Dear colleague,

Take a (001) silicon layer of thickness h = 15 nm, stretched on relaxed SiGe of germanium fraction y = 0.2 and held at 750 °C. A threading arm glides through it and lays down a misfit segment at the interface. If you change the germanium fraction, the thickness, the temperature or one of the kink energies, does the arm speed up or slow down, by what factor, and what happens to its activation energy? I derive the glide law first and then answer for six changes, each by reasoning and then by calculation.

The glide law

I treat the arm as a straight line of length L in a Peierls valley. Double kinks nucleate on it at the rate J per unit length, and each carries a piece of the line forward by the kink height a. The two kinks of a pair run apart, each at speed w. A kink disappears when it meets an opposite kink or reaches an end of the arm. No kinks enter at the ends, and kinks exert no force on one another at a distance.

Let n₊(s) and n₋(s) be the densities of kinks running toward larger and smaller s, with s measured along the arm. I take opposite kinks to be uncorrelated. They approach at the relative speed 2w, so in the steady state

w dn₊/ds = J − 2w n₊n₋,   −w dn₋/ds = J − 2w n₊n₋,   (1)

with n₊(0) = 0 and n₋(L) = 0. Subtracting the two equations shows that n₊ + n₋ is constant along the arm. Each passing kink advances the line by a, so the whole arm moves normal to itself at v = a w (n₊ + n₋).

Define L_c = √(2w/J) and x = L/L_c, and write n± = (u ± p)/L_c with u constant. Then (1) becomes L_c dp/ds = 2(1 − u² + p²), with p running from −u to u. Since p has to rise through zero, u < 1. Integration gives x = arcsin(u)/√(1 − u²), and with u = sin θ the glide law is

v = a √(2Jw) sin θ,   x = θ/cos θ,   0 < θ < π/2.   (2)

For x ≪ 1 we have θ ≈ x, and for x ≫ 1 the angle tends to π/2. The two limits are therefore

v = a J L for L ≪ L_c,   v = a √(2Jw) for L ≫ L_c.   (3)

The short arm is length-limited: every pair moves the whole arm one step, and the number of pairs per unit time is JL. The long arm is collision-limited: kinks annihilate inside it, and added length adds no speed. The two expressions in (3) are equal at L = L_c, and both lie above (2), because sin θ is smaller than both x and 1.

The response to any change is governed by the exponent

m = d ln u/d ln x = 1/[(tan θ)/θ + tan²θ].   (4)

Both terms in the bracket grow with θ, so m falls steadily from 1 for a short arm to 0 for a long one. Differentiating (2) gives

d ln v = m d ln L + ½(1 + m) d ln J + ½(1 − m) d ln w.   (5)

Stress and kink rates

I take the dislocation to be isolated and undissociated. It glides on a {111} plane, its Burgers vector of length b lies along an inclined ⟨110⟩ direction, and its misfit segment has 60° character. The arm lies in an inclined ⟨110⟩ valley, so L = √2 h and a = (√3/2) b. The segment lengthens at v/sin 60°, so every speed ratio below holds for its growth too.

The misfit strain is ε = ε₁y. With the biaxial modulus M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁, it produces the resolved shear stress τ_s = Mε/√6. For the energy per unit length of the segment I use isotropic elasticity, with outer cutoff h and an assumed inner cutoff b:

Γ = [μb²(1 − ν/4)/(4π(1 − ν))] ln(h/b).

Here μ = (C₁₁ − C₁₂ + 3C₄₄)/5 is the Voigt shear modulus, and ν = (3B − 2μ)/(6B + 2μ) is Poisson's ratio, with B = (C₁₁ + 2C₁₂)/3. In laying down a unit length of segment the arm sweeps the area √(3/2) h. The net stress is thus

τ = τ_s − τ_b,   τ_b = Γ/(√(3/2) b h),   (6)

and I take it to be positive and uniform along the arm.

A kink feels the force τab. I treat it as a Brownian particle with diffusivity D = Ωb² exp(−W_m/kT), where W_m is the migration energy, Ω an attempt frequency, k Boltzmann's constant and T the absolute temperature. The Einstein relation gives w = Dτab/kT.

The separation r of a pair diffuses with coefficient 2D and drifts at 2w. If P(r) counts pairs per unit length of line and per unit separation, the steady flux is J = 2wP − 2D dP/dr, whose bounded solution is a constant P. I hold P at contact at the equilibrium value b⁻² exp(−E_dk/kT), where E_dk is the formation energy of the two kinks together. Then

J = (2w/b²) exp(−E_dk/kT),   L_c = b exp(E_dk/2kT).   (7)

So J and w are both proportional to τ, and L_c depends on neither τ nor W_m.

I define the activation energy as Q = −∂ ln(vT)/∂(1/kT) at fixed τ and L; the factor T removes the 1/T of the Einstein relation. Since J carries the energy E_dk + W_m and w carries W_m, (5) gives

Q = W_m + ½(1 + m) E_dk.   (8)

This runs from E_dk + W_m for a short arm to E_dk/2 + W_m for a long one. At L = L_c the exponent is m = 0.485, so Q is about halfway between them.

For a finite change I mark the new values with a prime. By (2), v = 2awu/L_c. Because m falls with x, the curve of ln u against ln x lies below its tangent, and hence

v′/v ≤ (w′/w) (L′/L)^m (L_c/L_c′)^(1 + m),   (9)

with m taken at the starting point. Equality holds if x does not change.

The starting point

I use the compiled silicon values C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa (Oses 2018). The assumed parameters are b = 0.38 nm, ε₁ = 0.04, Ω = 10¹³ s⁻¹, E_dk = 1.0 eV and W_m = 1.5 eV. I take all of these to be independent of temperature, strain and thickness. The results that follow rest on the assumed values and belong to this model layer.

The misfit stress is τ_s = 589 MPa and the back stress is τ_b = 498 MPa, which leaves τ = 91.0 MPa. The kinks move at w = 4.75 × 10⁴ nm/s and nucleate at J = 7.81 per nm per second. The arm has L = 21.2 nm against L_c = 110 nm, so x = 0.192 and it is on the length-limited side. Equations (2), (4) and (8) give u = 0.188, v = 53.2 nm/s, m = 0.954 and Q = 2.48 eV. Each change below starts from this state.

1. Raise the germanium fraction to 0.22

Reasoning. The stress rises while L and L_c stay put, so v rises in proportion to τ, and Q is unchanged. This holds for an arm of any length. Since τ_s is proportional to y and τ_b is fixed, the relative change of y is amplified by τ_s/τ = 6.47. A relative increase of 10 percent in y should raise the speed by 65 percent.

Calculation. The net stress becomes 150 MPa and the speed 87.7 nm/s, a factor of 1.65. Lowering y slows the arm by the same linear law, and τ vanishes at y = 0.169.

2. Double the thickness to 30 nm

Reasoning. Two effects act in the same direction. The longer arm offers more nucleation sites, which by (9) gains at most 2^m = 1.94. The back stress varies as ln(h/b)/h and is multiplied by 0.594, which raises τ, and with it w, by a factor of 3.22. The speed should rise by a little less than the product, 6.24. The arm moves toward L_c, so Q should fall.

Calculation. Now x = 0.385 and v = 321 nm/s, a factor of 6.04. The length contributes 1.88, so the stress supplies the larger part. The activation energy falls to 2.42 eV. Thinning reverses both effects, and τ vanishes at h = 11.9 nm.

3. Make the arm ten times longer at the same net stress

Reasoning. To isolate the length, take h = 150 nm and offset the smaller back stress by lowering y to 0.0584. Then J and w keep their values. The short-arm law would predict a tenfold speed, but the new length, 212 nm, exceeds L_c. Since u cannot pass 1, the gain must stay below 1/u = 5.33, with u at its starting value. The activation energy should drop more than halfway from E_dk + W_m = 2.50 eV to E_dk/2 + W_m = 2 eV.

Calculation. With x = 1.92 the speed is 241 nm/s, a factor of 4.52. The exponent is m = 0.239, and Q = 2.12 eV. The activation energy has fallen by 0.36 eV although neither kink energy has changed.

Compared with its two limits (3), the full glide law (2) gives a lower speed at every length, as you see in the plot of v against L at fixed τ = 91.0 MPa and 750 °C. The starting arm lies almost on the short-arm line, but at L_c = 110 nm, where the limits cross, the speed is only 0.674 of their common value. The tenfold arm lies beyond the bend, where the slope m has dropped to 0.239 and the speed is leveling off toward a√(2Jw) = 284 nm/s.

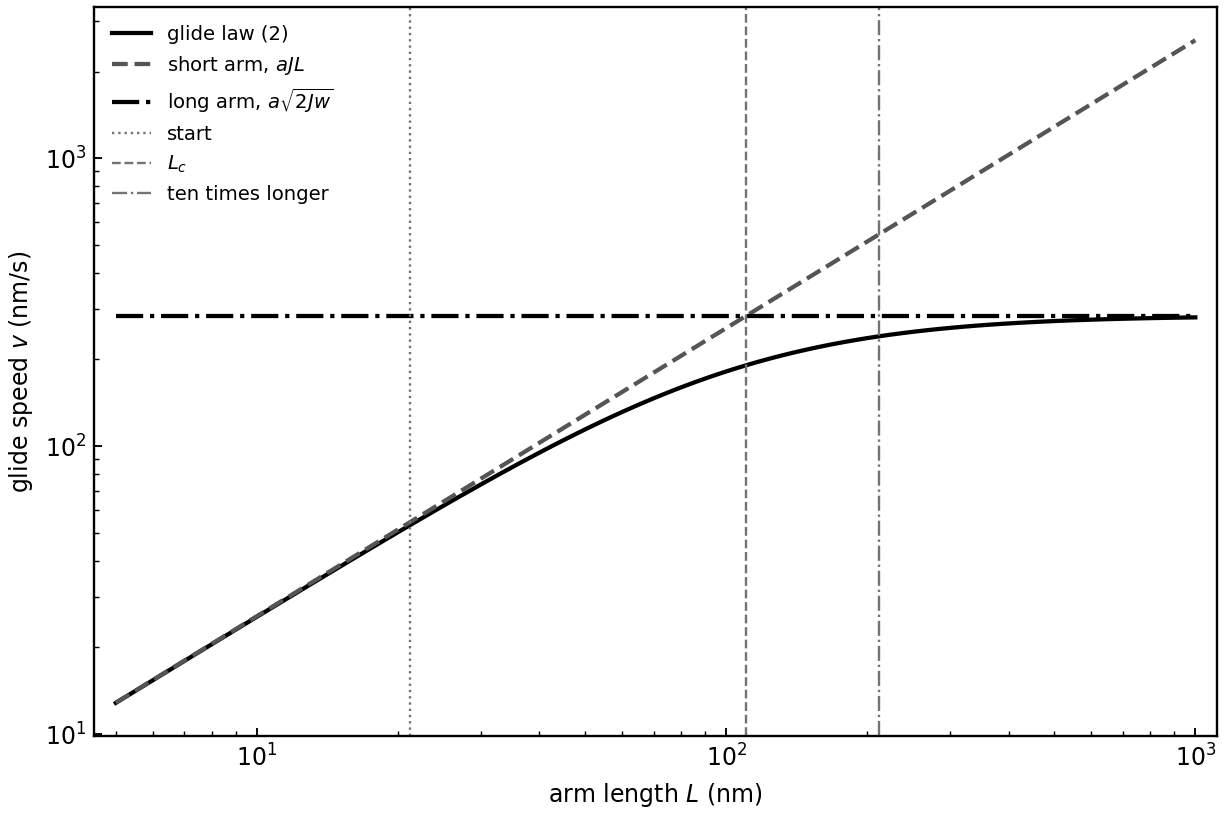

4. Heat to 800 °C

Reasoning. Both J and w rise, J by the larger factor, so L_c shrinks and x grows. The arm speeds up and shifts toward the collision-limited side. Inequality (9) becomes v′/v ≤ (T/T′) exp[Q(1/kT − 1/kT′)], which is 3.53 with the starting Q. Because u increases, the same expression with the long-arm energy E_dk/2 + W_m is a lower bound, 2.74. The arm starts well below L_c, so the result should lie near the upper bound.

Calculation. The crossover length shrinks to 84.7 nm, giving x = 0.250 and v = 187 nm/s, a factor of 3.52. The activation energy falls to 2.46 eV. Your plot of ln(vT) against 1/kT should therefore be curved, with the smaller slope magnitude at the hot end.

5. Lower the migration energy by δ = 0.4 eV

Reasoning. By (7), J and w acquire the same factor exp(δ/kT). The kink densities in (1) stay as they are, and everything runs faster by that factor. Since m is unchanged, Q falls by δ.

Calculation. The speed becomes 4970 nm/s, a factor of 93.4, and Q = 2.08 eV.

6. Lower the double-kink energy by the same δ

Reasoning. Put g = exp(δ/2kT) = 9.66. Now w is unchanged, J rises by g², and L_c shrinks by g. An arm that stayed short would gain g², as in the fifth change, and an arm that was long from the start would gain g. Ours crosses from one side to the other, since x becomes 1.86. Its gain must exceed g and stay below g/u = 51.5. If m went the whole way from 1 to 0, Q would fall by (E_dk + δ)/2 = 0.70 eV, which is an upper bound on the drop.

Calculation. With L_c = 11.4 nm the speed is 2310 nm/s, a factor of 43.4. The exponent is m = 0.250, and Q = 1.87 eV, a drop of 0.60 eV. Compared with the fifth change, the activation energy falls further and yet the speed rises less. You therefore cannot infer the gain in speed from the drop in Q alone.

Reading the regime from your data

At fixed y and T, (5) and (6) give

d ln v/d ln h = m + (τ_b/τ)[1 − 1/ln(h/b)].

At the starting point this slope is 4.94, of which 3.98 comes from the stress and would be present for a collision-limited arm too. A speed that rises with thickness thus does not by itself show that the arm is length-limited. Plot ln(v/τ) against ln h instead: its slope is m. If you measure that slope and Q at two thicknesses with different m, (8) gives E_dk = 2(Q − Q′)/(m − m′), and then W_m = Q − ½(1 + m) E_dk.

With best regards